Dear colleague,

How does the number of cycles needed to close one SnS₂ monolayer respond when you change the lattice spacing, the tin amide, its dose or the placement of the atoms? I answer for a model of the tin amide/H₂S process. Its parameters are assumed, and the numbers belong to the model.

Take a flat hexagonal MX₂ layer with one metal atom per primitive cell. The cell is a rhombus of side a and area √3a²/2, so the layer holds n = 2/(√3a²) metal atoms per area. Start from a bare substrate and let each cycle deposit q metal atoms per area. Closure after k cycles requires kq ≥ n, so k is at least

N = 2/(√3a²q).

The smallest whole count is N rounded up. It is reached if the atoms complete the first layer before starting a second.

To fix q, let each adsorbed tin atom keep z amide ligands, each blocking an area s, on substrate and film alike. Let the blocked fraction θ obey dθ/dx = 1 − θ, where x is the dimensionless tin dose. Let the H₂S pulse remove all ligands and supply two sulfur atoms per tin, so that each cycle starts at θ = 0. Then θ = 1 − exp(−x), q = θ/(zs), and

N = 2zs/(√3a²θ).

Assume a = 0.36 nm, s = 0.3 nm², z = 2 and x = 2. This gives n = 8.91 nm⁻², q = 1.44 nm⁻² and N = 6.18, hence at least 7 cycles.

First reason it out, one change at a time.

1. Stretch the lattice by ε = 1% in both directions at fixed q. Fewer atoms fit, and area goes as length squared, so N should fall by about twice that percentage.

2. Widen the ligand by δ = 10% in diameter. Fewer tin atoms adsorb per cycle, so N should rise by about twice that percentage.

3. Let each tin atom keep one ligand instead of two. Twice as many fit, so N should halve.

4. Double the dose. Only 13.5% of the area was still free, so N should fall, but by less than that percentage.

The formula gives these factors on N:

1. Stretch: 1/(1 + ε)² = 0.980, so N = 6.06, at least 7 cycles.

2. Wider ligand: (1 + δ)² = 1.21, so N = 7.48, at least 8 cycles.

3. One ligand: 1/2, so N = 3.09, at least 4 cycles.

4. Double dose: [1 − exp(−x)]/[1 − exp(−2x)] = 1/[1 + exp(−x)] = 0.881, so N = 5.45, at least 6 cycles.

The stretch disappears in the rounding. Doubling the dose saves one cycle, and further dosing saves no more, since N tends to 5.35 as θ approaches 1.

Finally, keep the original q but forbid sideways motion. Each cycle puts one atom on a fraction q/n = 1/N of the lattice sites, chosen at random independently of earlier cycles, and atoms landing on filled sites stay on top. These atoms are lost to the first layer, so closure is delayed. Every N cycles should cut the bare fraction by roughly a factor e, so reaching a bare fraction f = 1% should take roughly N ln(1/f) = 28.5 cycles.

To calculate it, note that a site stays bare through k cycles with probability (1 − 1/N)ᵏ. Setting this equal to f gives

k = ln f / ln(1 − 1/N) = 26.1.

You then need 27 cycles for a mean coverage that orderly filling reaches in 7, with the same tin uptake per cycle.

Orderly filling and random placement cover the same area in the first cycle and then part: one falls straight to zero at k = N, while the other trails off as more and more atoms land on filled sites, reaching 1% only at k = 26.1. The curves show the bare fraction against the number of cycles k, treated as continuous, at fixed N = 6.18. The estimate exp(−k/N) lies slightly above the random result, which is why it gave a few cycles too many.

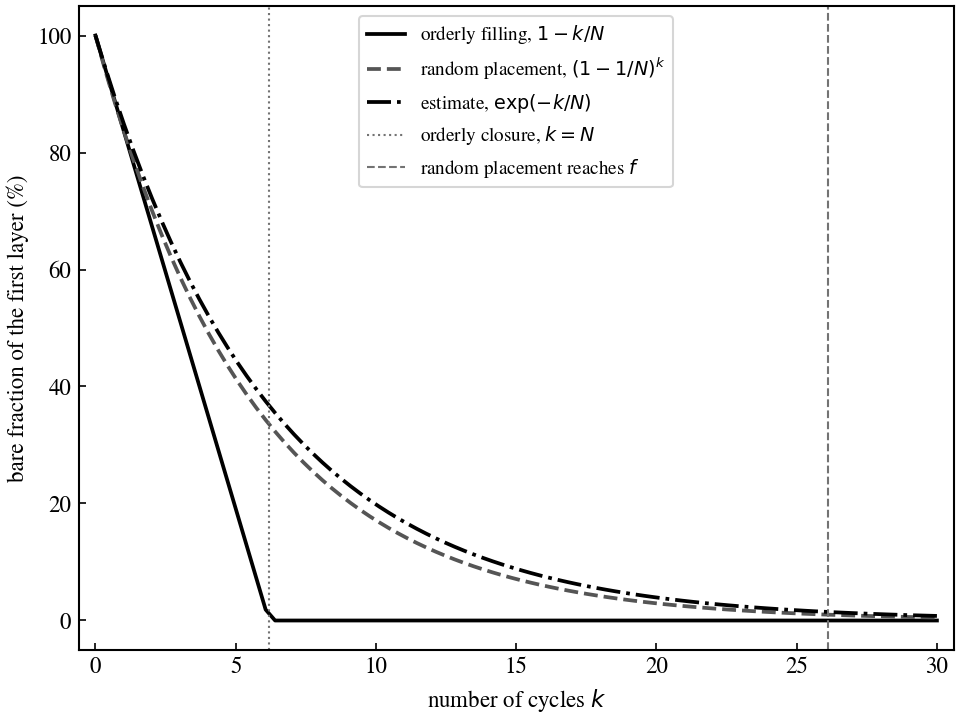

